# Borisov relation at a coincidence cusp: solution key

**Problem.** A grain boundary of free energy $\gamma$ has thickness $\delta=ma$, where $a$ is the atomic spacing and each of its $m$ layers holds one atom per area $a^2$. Diffusion is by vacancies in lattice and boundary. (a) Relate $\gamma$ to $D_b/D$. (b) Find the limits in each parameter, with leading corrections and crossovers. (c) Apply the result near a coincidence misorientation of a Cu [001] tilt boundary.

**Conventions.** $D$ and $D_b$ are scalar self-diffusivities of lattice and boundary, $k$ is Boltzmann's constant, and $Q$, $Q_b$ are molar activation energies. Logarithms are natural and angles in formulas are in radians.

## (a) Dimensions and derivation

The six quantities $\gamma, kT, a, \delta, D, D_b$ contain mass, length and time, so three independent groups remain:

$$\frac{D_b}{D}=F(\Gamma,m),\qquad \Gamma=\frac{\gamma a^2}{kT},\qquad m=\frac{\delta}{a}.$$

The function $F$ needs a mechanism. Let the excess free energy be shared equally by the $m/a^2$ atoms per unit area. Each boundary atom then carries $g=\gamma a^2/m$.

The activated complex of a vacancy jump spans two sites, that of the vacancy and that of the jumping atom. Before activation both sites are occupied and carry $2g$ in the boundary. Assume that the activated complex has the same free energy in boundary and lattice, and that the removed atom goes to a reservoir at the common chemical potential. The sum of formation and migration free energies is then lower by $2g$ in the boundary: one $g$ belongs to formation, the other to migration. With equal jump lengths, attempt frequencies and correlation factors,

$$\frac{D_b}{D}=e^{2g/kT}=e^{2\Gamma/m},\qquad \gamma=\frac{m\,kT}{2a^2}\ln\frac{D_b}{D}.$$

For $\delta=a$ this is the Borisov relation. Inserting $D=D_0e^{-Q/RT}$ and $D_b=D_{b0}e^{-Q_b/RT}$ gives

$$\gamma=\frac{kT}{2a^2}\ln\frac{D_b}{D}=\frac{(Q-Q_b)+RT\ln(D_{b0}/D_0)}{2a^2N_A}.$$

## (b) Limits and crossovers

Write $s=D_b/D$. Set $m=1$ except where thickness is varied.

**Boundary energy.** For $\Gamma\ll1$,

$$s=1+2\Gamma+2\Gamma^2+\dots,\qquad \gamma=\frac{kT}{2a^2}\left[(s-1)-\tfrac12(s-1)^2+\dots\right].$$

For $\Gamma\gg1$ the enhancement is exponential. The crossover $2\Gamma=1$ lies at $\gamma_c=kT/(2a^2)$, where $s=e$.

**Prefactor.** If frequencies and correlation factors differ, $s=p\,e^{2\Gamma}$ with a constant $p$. The inferred energy is multiplied by $1-\ln p/\ln s$. At fixed $p$ this correction vanishes as $1/\ln s$ for large $s$.

**Activated state.** If a fraction $w$ of the two-site excess survives in the activated complex, $\ln s=2(1-w)\Gamma$. The energy inferred with $w=0$ must then be divided by $1-w$, which is $1+w+\dots$ for small $w$. As $w\to1$ the enhancement disappears. The crossover $\ln s=1$ is at $1-w=1/(2\Gamma)$, provided $2\Gamma>1$.

**Atomic spacing.** At fixed $\gamma$ and $T$,

$$s=e^{(a/a_c)^2},\qquad a_c=\sqrt{kT/(2\gamma)}.$$

For $a\ll a_c$, $s-1\approx(a/a_c)^2$. At fixed $s$, the inferred $\gamma$ scales as $a^{-2}$.

**Thickness.** The product $P=\delta D_b$ obeys

$$\frac{P}{aD}=m\,e^{2\Gamma/m}=m+2\Gamma+\frac{2\Gamma^2}{m}+\dots\qquad(m\gg2\Gamma).$$

The excess over lattice transport in the same layer, $(P-\delta D)/(aD)$, tends to $2\Gamma$, independent of thickness. For $m\ll2\Gamma$ the exponential dominates. At fixed $\gamma$, $P$ has its minimum $2e\Gamma aD$ at the crossover $m=2\Gamma$.

If instead $P$ is known and $m$ is chosen, put $q=P/(aD)$. Then

$$\gamma(m)=\frac{m\,kT}{2a^2}\ln\frac qm,\qquad \left.\frac{1}{\gamma}\frac{d\gamma}{dm}\right|_{m=1}=1-\frac1{\ln q}.$$

For large $q$, a small relative error in thickness thus passes almost fully into $\gamma$.

**Temperature.** Let $\Delta Q=Q-Q_b>0$ and $r=D_{b0}/D_0$ be constants, with $r<1$. Then

$$\gamma=\frac{\Delta Q}{2a^2N_A}\left(1-\frac T{T_0}\right),\qquad T_0=\frac{\Delta Q}{R\ln(1/r)},\qquad \ln s=\ln\frac1r\left(\frac{T_0}{T}-1\right).$$

For $T\ll T_0$ the activation-energy term dominates, and the relative correction to $\gamma$ is $-T/T_0$. Near $T_0$, $s-1\approx\ln(1/r)\,(1-T/T_0)$. The relation with $\gamma>0$ requires $T<T_0$. For $r=1$, $\gamma$ is independent of temperature.

**Grain width.** For steady diffusion parallel to the boundaries, with a lattice width $w_g$ per boundary, the two fluxes are in the ratio $\delta D_b/(w_gD)$. They are equal at

$$w_c=\delta D_b/D=ma\,e^{2\Gamma/m}.$$

Boundary transport dominates for $w_g\ll w_c$, lattice transport for $w_g\gg w_c$.

## (c) Cusp in a Cu [001] tilt boundary

**Burgers vector.** An fcc (001) layer is a square net, whose side is set equal to $a$. Rotate one net so that its first axis is $(3/5,4/5)a$ in the axes of the other. The rotation is 53.13°, equivalent by fourfold symmetry to 36.87°, and is the $\Sigma5$ coincidence. The difference of lattice vectors

$$(1,1)a-(3/5,4/5)a=(2/5,1/5)a$$

is a possible Burgers vector of a boundary dislocation that preserves the coincidence structure. Its length is $b=a/\sqrt5$. It bisects the first axes of the two nets, so it is normal to a symmetric tilt boundary.

**Elastic energy.** A deviation $\varphi=|\theta-\theta_{\Sigma5}|$ is carried by a wall of such edge dislocations with spacing $L=b/\varphi$ (small angles). Model both grains as one medium in which the wall has the isotropic stress field with energy coefficient $K$. On the glide plane of one dislocation, at distance $X$ from it, summation over the wall gives the shear stress

$$\tau=\frac{Kb}{2L}\frac{\eta'}{\sinh^2\eta'},\qquad \eta'=\frac{\pi X}{L}.$$

The energy per dislocation length is $\tfrac12b\int_{r_0}^{\infty}\tau\,dX$, where the core radius $r_0$ also represents the core energy. Dividing by $L$,

$$\gamma(\varphi)-\gamma(0)=E_0\varphi f(\eta),\quad E_0=\frac{Kb}{4\pi},\quad \eta=\frac{\pi r_0\varphi}{b},$$

$$f(\eta)=\int_\eta^\infty\frac{y\,dy}{\sinh^2y}=\eta\coth\eta-\ln(2\sinh\eta).$$

**Small deviation.** For $\eta\ll1$, $f=1-\ln(2\eta)+\eta^2/6+\dots$. The energy therefore has the cusp form $-\varphi\ln\varphi$, and its slope diverges logarithmically as $\varphi\to0$.

**Largest rise.** With $h(\eta)=\eta f(\eta)$, the condition $h'=0$ reads $f(\eta)=\eta^2/\sinh^2\eta$. Its root is $\eta_m=$ 0.589, a maximum with $h_m=$ 0.525. There $L/r_0=\pi/\eta_m=$ 5.33, so cores of radius $r_0$ do not overlap. The rise is

$$\Delta\gamma_m=\frac{Kb^2h_m}{4\pi^2r_0}.$$

At fixed $r_0/b$ it scales as $Kb$.

**Diffusivity cusp.** Apply the Borisov relation at both misorientations, with $a$ and $\delta=a$ unchanged:

$$\ln\frac{D_b(\varphi)}{D_b(0)}=\frac{T_c}{T}\frac{h(\eta)}{h_m},\qquad T_c=\frac{2a^2\Delta\gamma_m}{k}.$$

For $T\gg T_c$ the diffusivity minimum is shallow, with relative rise $(T_c/T)h/h_m$ and next term $\tfrac12[(T_c/T)h/h_m]^2$. For $T\ll T_c$ the rise is exponential. An e-fold rise is reached within the cusp if $T\le T_c$.

With $K$ and $r_0$ independent of temperature, the cusp lies entirely in $Q_b$: $Q_b(0)-Q_b(\varphi_m)=RT_c$, while $D_{b0}$ is unchanged.

### Numbers

For a dislocation line along a cube axis and a Burgers vector in the plane normal to it,

$$K=(C_{11}+C_{12})\sqrt{\frac{C_{44}(C_{11}-C_{12})}{C_{11}(C_{11}+C_{12}+2C_{44})}}.$$

The room-temperature compiled values for Cu (listed by Blaschke) are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. They give $K=$ 63.5 GPa, which the model assumes at all temperatures below.

The other parameters are assumed: $a=$ 0.25 nm, the core radius ratio $r_0/b=$ 1, and, for the boundary at $\varphi=0$, $\Delta Q=$ 60 kJ/mol and $r=$ 0.1. The results therefore belong to this Cu-like model.

At 800 K the Borisov relation gives $D_b/D=$ 827 and $\gamma(0)=$ 0.594 J/m². The crossovers are:

| Parameter | Crossover | Value at 800 K |
|---|---|---|
| boundary energy | $kT/(2a^2)$ | 0.0884 J/m² |
| atomic spacing | $a_c$ | 0.0965 nm |
| thickness ratio | $m=2\Gamma$ | 6.72 |
| grain width | $w_c$ | 207 nm |
| temperature, two terms of $\gamma$ | $T_0$ | 3130 K |
| temperature, cusp in $D_b$ | $T_c$ | 855 K |

The thickness sensitivity $1-1/\ln q$ is 0.851. A prefactor $p=2$ would lower the inferred energy by 10.3 percent.

For the cusp, $b=$ 0.112 nm and $E_0=$ 0.565 J/m². The energy rises by $\Delta\gamma_m=$ 0.0944 J/m² at $\varphi_m=$ 10.7°. Half of this rise is reached at 1.84°, so the inner flank is the steeper part. The corresponding change in $Q_b$ is 7.11 kJ/mol.

| $T$ (K) | $\gamma(0)$ (J/m²) | $D_b(0)/D$ | $w_c$ at $\varphi=0$ (nm) | $D_b(\varphi_m)/D_b(0)$ |
|---|---|---|---|---|
| 500 | 0.670 | 1.85 × 10⁵ | 4.63 × 10⁴ | 5.53 |
| 800 | 0.594 | 827 | 207 | 2.91 |
| 1100 | 0.517 | 70.6 | 17.7 | 2.18 |

The first two temperatures lie below $T_c$ and the third above it. At 500 K an e-fold rise of $D_b$ is reached at a deviation of 2.40°. At 1100 K no deviation within the cusp gives an e-fold rise. Cooling thus increases both the boundary enhancement and its contrast across the cusp.

The boundary diffusivity rises steeply at small deviations and flattens towards a maximum at the same $\varphi_m=$ 10.7° for all three temperatures; only the curves for 500 K and 800 K cross the e-fold line. Plotted is $D_b(\varphi)/D_b(0)$ against the deviation from the coincidence misorientation, with $a=$ 0.25 nm, $r_0/b=$ 1 and $K=$ 63.5 GPa held fixed.

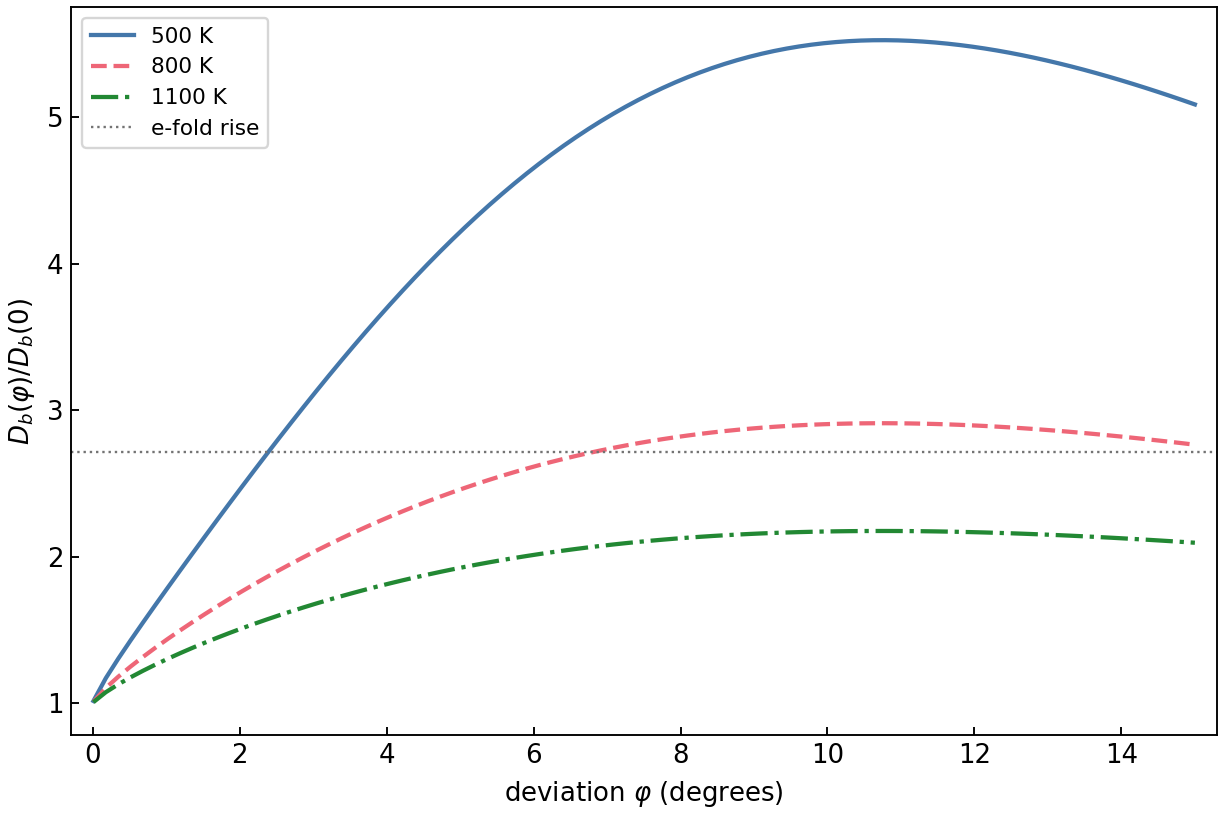

